Student: The SO(4) argument makes all n² states of a Coulomb shell degenerate. Why should that apply to the yellow excitons of Cu₂O? A crystal does not even have full rotational symmetry.

Lecturer: Let us fix a model and see what the argument needs. Take one electron and one hole in nondegenerate bands, without spin, at zero total momentum. In SI units their relative motion is governed by

H₀ = p²/(2μ) − κ/r, with κ = e²/(4πε₀ε),

where μ is the reduced mass and ε the dielectric constant. The assumption we will examine is that the kinetic energy is the parabola p²/(2μ).

Student: The proof I know is all commutators. I see no parabola in it.

Lecturer: Recall its steps. With L the angular momentum and r̂ the unit vector along the separation, the Runge–Lenz vector

A = (p×L − L×p)/(2μ) − κr̂

commutes with H₀ and obeys Pauli's relations

[A_x, A_y] = −(2iħ/μ)H₀L_z and cyclic permutations,
A·L = 0,
A² = κ² + (2H₀/μ)(L² + ħ²).

In a bound level of energy E, set A′ = √(−μ/(2E)) A. Then J± = (L ± A′)/2 form two commuting su(2) algebras. Because A·L = 0, they share one quantum number j, and the last relation becomes

4ħ²j(j + 1) = L² + A′² = −μκ²/(2E) − ħ².

With n = 2j + 1 this gives E = −R_X/n², measured from the band gap, where R_X = μκ²/(2ħ²). The degeneracy is (2j + 1)² = n². All of it rests on A being conserved.

Student: And that follows from the inverse-square force.

Lecturer: From the force together with the velocity. Check it classically, where A = p×L/μ − κr̂, for an arbitrary kinetic energy T(p) with velocity v = ∂T/∂p. Let ⊥ mark the part of a vector perpendicular to r̂. The force gives (dp/dt)×L = κp⊥/r. The motion gives dr̂/dt = v⊥/r and dL/dt = v×p. Therefore

dA/dt = (κ/r)(p/μ − v)⊥ + p×(v×p)/μ.

Both terms vanish for v = p/μ, and that is where the parabola enters. An isotropic, nonparabolic T keeps v parallel to p, so L survives, but the first term spoils A. An anisotropic T spoils L as well.

Student: Then give me a band that belongs to a lattice.

Lecturer: Assume for both particles the bands of nearest-neighbour hopping on a simple cubic lattice of spacing a, but keep the separation r continuous and the attraction −κ/r. The two cosine bands add up to

T = (ħ²/(μa²)) Σᵢ [1 − cos(pᵢa/ħ)], i = x, y, z.

From here on, measure lengths in a_X = ħ²/(μκ), momenta in ħ/a_X and energies in R_X. Then H₀ = p² − 2/r, and expanding the cosines gives the first correction,

W = −(η/12)(p_x⁴ + p_y⁴ + p_z⁴), with η = (a/a_X)².

We treat W in first-order perturbation theory.

Student: In a degenerate shell you must diagonalise a matrix. You cannot just take averages.

Lecturer: Symmetry diagonalises it for n ≤ 3. W is invariant under the cubic group O_h. The s envelope function belongs to A1g and the p functions to T1u. The d functions divide into Eg, containing x² − y², and T2g, containing xy. No representation occurs twice in any of these shells, so by Schur's lemma W is diagonal in this basis.

In momentum space each state has the same angular function as in position space. Write Σᵢpᵢ⁴ = p⁴Q, with Q = u_x⁴ + u_y⁴ + u_z⁴ and u the unit vector along p. The average then factorises, and with the energy unit restored the shift is

ΔE = −(ηR_X/12) c ⟨p⁴⟩, with c = ⟨Q⟩.  (1)

Student: That leaves two integrals for every state.

Lecturer: The radial one follows from the Schrödinger equation, p²ψ = (2/r − 1/n²)ψ. Its squared norm is

⟨p⁴⟩ = 4⟨1/r²⟩ − (4/n²)⟨1/r⟩ + 1/n⁴.

Apply the Hellmann–Feynman theorem to the Coulomb strength, and then to the orbital quantum number l at a fixed number of radial nodes. This gives ⟨1/r⟩ = 1/n² and ⟨1/r²⟩ = 1/[n³(l + ½)], so

⟨p⁴⟩ = 4/[n³(l + ½)] − 3/n⁴.  (2)

For the angular one, use the average over the unit sphere, with (−1)!! = 1:

average of u_x^(2α) u_y^(2β) u_z^(2γ) = (2α − 1)!!(2β − 1)!!(2γ − 1)!!/(2α + 2β + 2γ + 1)!!.

Weighting Q with the normalised square of each angular function gives c = 3/5 for s and p, c = 5/7 for Eg and c = 11/21 for T2g. The dependence on l in (2) shows the loss of A. The two values of c for d states show the loss of L.

Student: How large is this for Cu₂O?

Lecturer: Take the compiled values a = 4.27014 Å (300 K; Rimmer 2014) and static ε = 7.5 (temperature not stated; Kavoulakis 1997). I assume a reduced mass of 0.4 free-electron masses. That mass and the cosine bands make the results those of the model. We get R_X = 96.8 meV, a_X = 0.992 nm and η = 0.185. Equations (1) and (2) then give:

1s (A1g): ⟨p⁴⟩ = 5, ΔE = −4.48 meV
2s (A1g): ⟨p⁴⟩ = 13/16, ΔE = −0.728 meV
2p (T1u): ⟨p⁴⟩ = 7/48, ΔE = −0.131 meV
3s (A1g): ⟨p⁴⟩ = 7/27, ΔE = −0.232 meV
3p (T1u): ⟨p⁴⟩ = 5/81, ΔE = −0.0553 meV
3d (Eg): ⟨p⁴⟩ = 1/45, ΔE = −0.0237 meV
3d (T2g): ⟨p⁴⟩ = 1/45, ΔE = −0.0174 meV

The 1s binding energy grows by the fraction η/4, or 4.6%. The 2p binding energy grows by 0.54%.

Student: Then I could absorb the whole effect by refitting the mass.

Lecturer: A new mass rescales R_X and leaves every shell degenerate. Here the four states with n = 2 split as 1 + 3, with

ΔE(2p) − ΔE(2s) = ηR_X/30 = 0.597 meV.

That is 4.4% of the unperturbed distance between n = 2 and n = 3. The nine states with n = 3 split as 1 + 3 + 2 + 3, and within the d level

ΔE(T2g) − ΔE(Eg) = (ηR_X/12)(4/21)(1/45) = 0.00632 meV.

The ratio of these two splittings, 94.5, is independent of μ, ε and a.

Student: The splittings themselves are not. And you chose the static dielectric constant without discussion.

Lecturer: It is a premise, and we can follow its effect. Every shift is proportional to

ηR_X = a²μ³κ⁴/(2ħ⁶),

hence to μ³/ε⁴. The compiled high-frequency value ε = 7.11 (He 2017) would multiply each entry by 1.24. Any change in the assumed mass enters with the third power.

Student: One more objection. You expanded a cosine, but a/a_X is 0.43, and the 1s state has the largest ⟨p⁴⟩ in your list. What did the truncation cost?

Lecturer: For 1s we can average the unexpanded T. Put s = a/a_X, so that T = (2/s²) Σᵢ [1 − cos(pᵢs)]. The operator cos(pᵢs) is the mean of two translations by ±s. Its expectation value is therefore the overlap S of two functions e^(−r)/√π whose centres are a distance s apart. In prolate spheroidal coordinates, with ξ the sum of the distances to the centres divided by s,

S = (s³/2) ∫₁^∞ (ξ² − 1/3) e^(−sξ) dξ = (1 + s + s²/3) e^(−s).

Since ⟨p²⟩ = 1 in this state,

⟨T − p²⟩ = 6(1 − S)/s² − 1 = −s²/4 + 2s³/15 + …

The leading term is −η/4, which confirms the 1s entry by a second route. The unexpanded average is −3.58 meV, or 80% of that entry. Both figures are first-order averages in the unperturbed state.

To see what truncating the cosine costs, plot the 1s average ⟨T − p²⟩, in units of R_X, against s = a/a_X, together with its expansions through s² and s³. The three curves merge at small s, but as s grows the leading term −s²/4 overestimates the size of the shift and the s³ term overcorrects it. At the marked value s = 0.43 of our Cu₂O model, the unexpanded average is −0.037 R_X, against −0.046 R_X from the leading term.

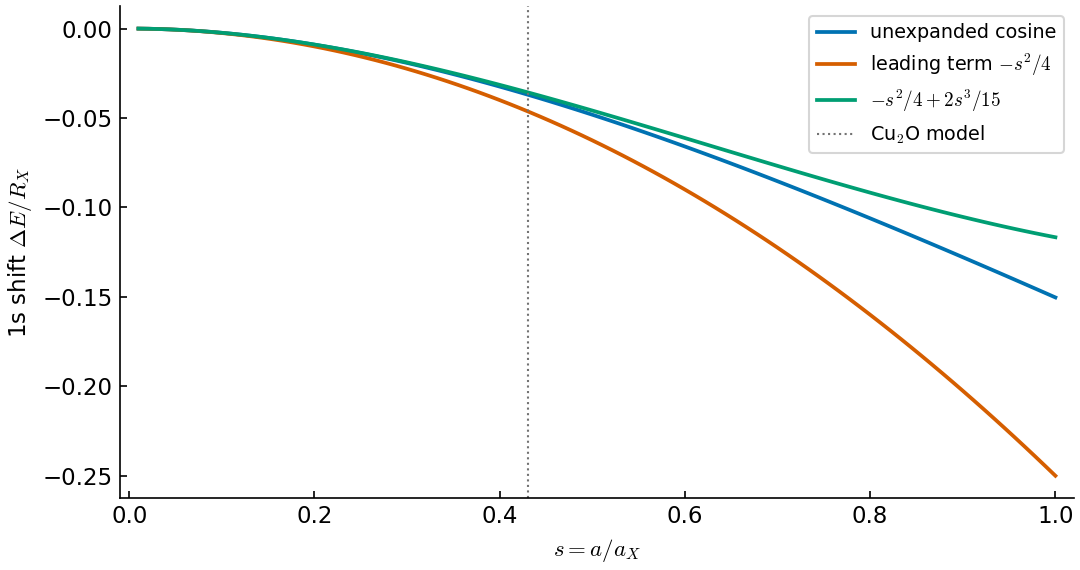

Student: So under which premises may I quote the list?

Lecturer: For spinless, nondegenerate cosine bands at zero total momentum, with the separation r kept continuous and the attraction kept as −κ/r, to first order in W and for n ≤ 3, with the assumed reduced mass of 0.4 free-electron masses, the static ε = 7.5 and a = 4.27014 Å. Under those premises the degeneracy n² gives way to the dimensions of the representations of O_h, and every splitting is a fixed fraction of the single energy ηR_X = 17.9 meV.